\section*{Poisson thickness noise and pinholes in spray coating}

\subsection*{Statement}

Independent droplets land on a flat wafer. Each leaves a dry volume $v$ as a uniform disc of area $a$, and overlapping discs add their thicknesses. Let $h$ be the mean thickness of the dry film before any levelling. The thickness $H$ at a point then has the relative rms deviation
\begin{equation}
s=\frac{\sqrt{\langle (H-h)^2\rangle}}{h}=\sqrt{\frac{v}{a h}} ,
\label{eq:s}
\end{equation}
and the probability that a point carries no resist, which is also the expected uncovered fraction of the wafer, is
\begin{equation}
p=\exp\left(-\frac{a h}{v}\right).
\label{eq:p}
\end{equation}
Both depend on one number, the mean count of discs stacked over a point,
\begin{equation}
m=\frac{a h}{v},\qquad s=\frac{1}{\sqrt{m}},\qquad p=e^{-m}.
\label{eq:m}
\end{equation}

\subsection*{Premises and conventions}

\begin{enumerate}
\item The centres of the discs form a homogeneous Poisson process in the plane with $n$ centres per unit area. The number of centres in a region of area $G$ is thus Poisson distributed with mean $nG$, and the numbers in disjoint regions are independent.
\item Every disc has the same radius $b$, area $a=\pi b^2$ and dry thickness $t=v/a$.
\item Each droplet dries where it lands. Later droplets neither dissolve nor displace earlier deposits, so thicknesses add.
\item The sprayed field extends beyond the wafer edge by at least $b$, so that every point of the wafer can be reached by droplets from all sides.
\end{enumerate}

Angle brackets denote the mean over repeated sprayings under the same conditions. The word pinhole means a part of the wafer that no disc covers.

\subsection*{Proof of the two formulas}

\textbf{Step 1: the number of layers at a point.} A disc covers the point $\mathbf{x}$ when its centre lies within the distance $b$ of $\mathbf{x}$. The centres that count therefore lie in a disc of area $a$ around $\mathbf{x}$. By premise 1 their number $N$ obeys
\begin{equation}
P(N=k)=e^{-m}\frac{m^k}{k!},\qquad m=na,\qquad k=0,1,2,\ldots
\label{eq:poisson}
\end{equation}

\textbf{Step 2: the mean thickness.} By premises 2 and 3 the thickness is $H=Nt$. The mean of $N$ follows by cancelling $k$ against the factorial:
\begin{equation}
\langle N\rangle=e^{-m}\sum_{k=1}^{\infty}\frac{m^k}{(k-1)!}
=m\,e^{-m}\sum_{j=0}^{\infty}\frac{m^j}{j!}=m .
\end{equation}
Hence
\begin{equation}
h=\langle H\rangle=mt=na\,\frac{v}{a}=nv .
\label{eq:h}
\end{equation}
This is the dry volume delivered per unit area. It gives $n=h/v$, and with $m=na$ it gives $m=ah/v$, the first relation in (\ref{eq:m}).

\textbf{Step 3: the thickness noise.} The same cancellation, applied twice, yields
\begin{equation}
\langle N(N-1)\rangle=e^{-m}\sum_{k=2}^{\infty}\frac{m^k}{(k-2)!}=m^2 .
\end{equation}
The variance of $N$ is therefore
\begin{equation}
\langle N^2\rangle-\langle N\rangle^2=m^2+m-m^2=m .
\end{equation}
Multiplication by $t^2$ gives the variance of the thickness,
\begin{equation}
\sigma^2=\langle (H-h)^2\rangle=m t^2=\frac{n v^2}{a}.
\label{eq:sigma}
\end{equation}
Division by $h^2=m^2t^2$ gives $s^2=1/m=v/(ah)$, which is (\ref{eq:s}).

\textbf{Step 4: the uncovered fraction.} A point is bare when $N=0$. Setting $k=0$ in (\ref{eq:poisson}) gives $p=e^{-m}$, which is (\ref{eq:p}). To pass from a point to the wafer, let $I(\mathbf{x})$ equal 1 at a bare point and 0 elsewhere. The uncovered fraction of a wafer of area $A$ is
\begin{equation}
U=\frac{1}{A}\int_A I(\mathbf{x})\,d^2x .
\end{equation}
The mean may be taken under the integral because $I$ is bounded. Since $\langle I(\mathbf{x})\rangle=p$ at every point, $\langle U\rangle=p$. This completes the proof.

\subsection*{What a single wafer shows}

The formulas describe means over many sprayings. The scatter between wafers follows from the correlation between two points $\mathbf{x}$ and $\mathbf{y}$ at the distance $r$.

\textbf{Overlap area.} Draw a disc of radius $b$ around each of the two points and let $o(r)$ be the area common to both. For $r\geq 2b$ it vanishes. For $r<2b$ it consists of two equal circular segments, each cut off at the distance $r/2$ from a disc centre. With $x=r/(2b)$,
\begin{equation}
f(x)=\frac{o}{a}=\frac{4}{\pi}\int_x^1\sqrt{1-y^2}\,dy
=\frac{2}{\pi}\left(\arccos x-x\sqrt{1-x^2}\right).
\label{eq:f}
\end{equation}
The integral of $o$ over all separations is $a^2$. To see this, write $o$ as the integral, over positions $\mathbf{u}$, of the product of the indicator functions of a fixed disc and of a disc shifted by the separation. Integrating first over the shift gives $a$ for each $\mathbf{u}$ in the fixed disc, and integrating over $\mathbf{u}$ gives another factor $a$.

\textbf{Thickness.} Split the layer counts as $N(\mathbf{x})=K_1+K_0$ and $N(\mathbf{y})=K_2+K_0$, where $K_0$ counts the centres in the common area. The three numbers belong to disjoint regions and are independent, so the covariance of the two counts is the variance of $K_0$, which is $n\,o(r)$. The covariance of the thicknesses is
\begin{equation}
C(r)=n t^2 o(r).
\end{equation}
Let $\bar H$ be the average thickness over one wafer. Its variance is the double integral of $C$ over the wafer, divided by $A^2$. Because $C\geq 0$, extending the inner integral to the whole plane cannot lower it:
\begin{equation}
\mathrm{Var}\,\bar H\leq\frac{1}{A}\int C\,d^2r=\frac{n t^2a^2}{A}=\sigma^2\frac{a}{A}.
\label{eq:varH}
\end{equation}
Now let $S^2$ be the mean square deviation of the thickness from $\bar H$ within that wafer. Then
\begin{equation}
\langle S^2\rangle=\left\langle\frac{1}{A}\int_A H^2\,d^2x-\bar H^2\right\rangle
=(\sigma^2+h^2)-(\mathrm{Var}\,\bar H+h^2)=\sigma^2-\mathrm{Var}\,\bar H ,
\end{equation}
and (\ref{eq:varH}) encloses it:
\begin{equation}
\sigma^2\left(1-\frac{a}{A}\right)\leq\langle S^2\rangle\leq\sigma^2 .
\label{eq:S}
\end{equation}
Averaged over sprayings, the mean square noise within a wafer is thus $\sigma^2$, up to a relative reduction of at most $a/A$.

\textbf{Pinholes.} Both points are bare when the union of the two discs around them holds no centre. The union has the area $2a-o$, so the covariance of the two indicators is
\begin{equation}
e^{-n(2a-o)}-e^{-2na}=p^2\left(e^{n o}-1\right).
\end{equation}
It is never negative and vanishes for $r\geq 2b$. The argument that led to (\ref{eq:varH}) applies again. With $no=mf(x)$ and the area element $2\pi r\,dr=8a\,x\,dx$ it gives
\begin{equation}
\frac{\mathrm{Var}\,U}{p^2}\leq\frac{a}{A}\,J(m),\qquad
J(m)=8\int_0^1 x\left(e^{m f(x)}-1\right)dx .
\label{eq:U}
\end{equation}
At fixed $m$ and $a$ the relative scatter of the uncovered fraction thus does not exceed a bound that is proportional to $1/\sqrt{A}$.

\subsection*{A fixed number of droplets}

Suppose instead that exactly $M$ droplets are placed independently and uniformly over a sprayed field of area $F$. A given droplet covers a wafer point with probability $q=a/F$, so $N$ is binomial with mean $Mq$. The mean thickness is $h=Mv/F$, and again $Mq=ah/v=m$. The binomial variance $Mq(1-q)$ and the probability of zero successes give
\begin{equation}
s_M^2=\frac{v}{ah}\left(1-\frac{a}{F}\right),\qquad
p_M=\left(1-\frac{a}{F}\right)^{M}.
\label{eq:binom}
\end{equation}
The inequality $\ln(1+z)\leq z$, used once with $z=-q$ and once with $z=q/(1-q)$, encloses the uncovered fraction:
\begin{equation}
e^{-m/(1-q)}\leq p_M\leq e^{-m}.
\end{equation}
When $F$ grows at fixed $h$, $v$ and $a$, $q$ tends to zero, and (\ref{eq:binom}) passes into (\ref{eq:s}) and (\ref{eq:p}). Metering the total number of droplets thus leaves the two formulas intact in the limit of a large field.

\subsection*{Consequences}

\textbf{Noise and pinholes are tied together.} Eliminating $m$ from (\ref{eq:m}) gives
\begin{equation}
s^2\ln\frac{1}{p}=1 .
\label{eq:tie}
\end{equation}
A required uncovered fraction $p$ fixes the mean thickness $h=t\ln(1/p)$ and, with it, the relative noise $s=1/\sqrt{\ln(1/p)}$.

\textbf{Droplet size and dilution.} Let a spherical droplet have the diameter $D$ at impact, and let $\phi$ be the dry volume it leaves divided by its liquid volume. Let its disc have the diameter $\beta D$. Then
\begin{equation}
v=\frac{\pi}{6}\phi D^3,\qquad a=\frac{\pi}{4}\beta^2D^2,\qquad
t=\frac{v}{a}=\frac{2\phi D}{3\beta^2},
\label{eq:drop}
\end{equation}
and the mean number of layers becomes
\begin{equation}
m=\frac{3\beta^2h}{2\phi D}.
\label{eq:mdrop}
\end{equation}
At fixed $h$, $D$ and $\beta$, halving $\phi$ doubles $m$. The relative noise falls by the factor $\sqrt{2}$, and the uncovered fraction changes from $p$ to $p^2$. The number of droplets per area, $n=h/v$, doubles.

\textbf{Mixed droplets.} Let several kinds $i$ of droplets arrive as independent Poisson processes with densities $n_i$, disc areas $a_i$ and disc thicknesses $t_i$, and put $m_i=n_ia_i$. Means and variances of independent contributions add, and a point is bare when every kind misses it:
\begin{equation}
h=\sum_i m_it_i,\qquad \sigma^2=\sum_i m_it_i^2,\qquad p=\exp\left(-\sum_i m_i\right).
\label{eq:mix}
\end{equation}
Expanding the products shows that
\begin{equation}
\sigma^2\ln\frac{1}{p}-h^2=\frac{1}{2}\sum_{i,j}m_im_j(t_i-t_j)^2\geq 0 .
\label{eq:lagrange}
\end{equation}
Division by $h^2$ gives $s^2\ln(1/p)\geq 1$. Equality holds when all discs have the same thickness. At a given uncovered fraction, a mixture of disc thicknesses is therefore noisier than discs of one thickness.

\subsection*{Numerical illustration}

Droplets of a model diluted novolac resist, with the diameter $D=$ 20 $\mu$m at impact, are sprayed on a flat wafer of diameter 150 mm. The target mean dry thickness is $h=$ 2 $\mu$m. The dry volume fraction $\phi=$ 0.05 and the spread ratio $\beta=$ 2 are assumed, so the results below are those of the model.

\textbf{Single deposit.} Equation (\ref{eq:drop}) gives the dry volume $v=$ 209 $\mu$m$^3$, the disc area $a=$ 1260 $\mu$m$^2$ and the disc thickness $t=$ 0.167 $\mu$m. The target thickness needs $n=h/v=$ 9.55 × 10⁵ droplets per cm$^2$.

\textbf{Film.} The mean number of layers is $m=$ 12. From (\ref{eq:s}) and (\ref{eq:p}),
\begin{equation}
s=\frac{1}{\sqrt{m}},\qquad p=e^{-m},
\end{equation}
with the values $s=$ 0.289 and $p=$ 6.14 × 10⁻⁶. The rms deviation of the thickness is $sh=$ 0.577 $\mu$m. The expected bare area on the whole wafer is $pA=$ 0.109 mm$^2$.

The mean dry thickness $h$ is varied in the figure, which shows the relative noise $s$ and the expected uncovered fraction $p$ on a common logarithmic scale, with $D=$ 20 $\mu$m, $\phi=$ 0.05 and $\beta=$ 2 held fixed. The uncovered fraction falls exponentially, as a straight line, while the noise falls only as $1/\sqrt{h}$. At the target thickness, marked by the vertical line, pinholes are thus already rare although the film is still rough.

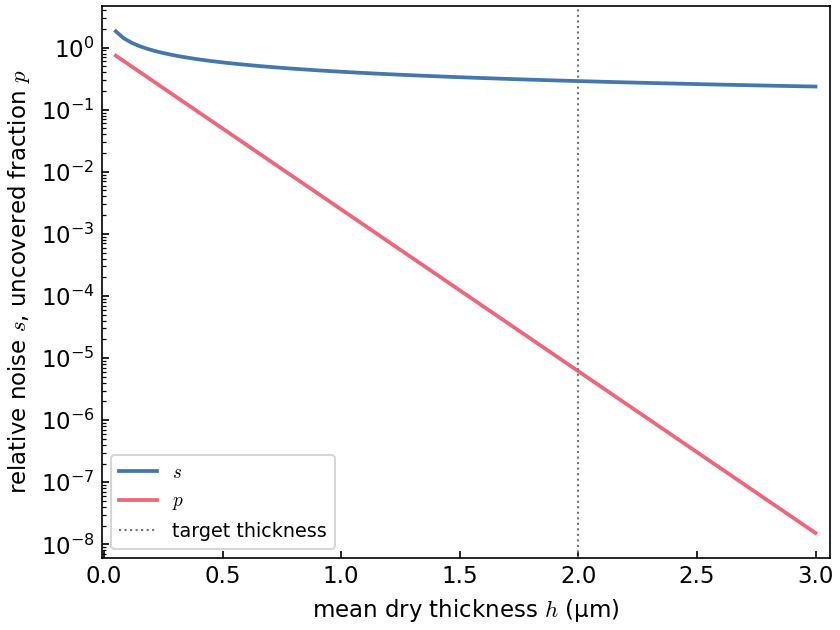

\textbf{Scatter between wafers.} The ratio $a/A$ is 7.11 × 10⁻⁸, which by (\ref{eq:S}) is an upper limit to the relative reduction of $\langle S^2\rangle$ below $\sigma^2$. Equation (\ref{eq:U}) limits the relative standard deviation of the uncovered fraction from wafer to wafer to at most 2.0 percent.

\textbf{Stronger dilution.} If $\phi$ is halved at the same $h$, $D$ and $\beta$, the relative noise becomes 0.204 and the expected uncovered fraction 3.78 × 10⁻¹¹.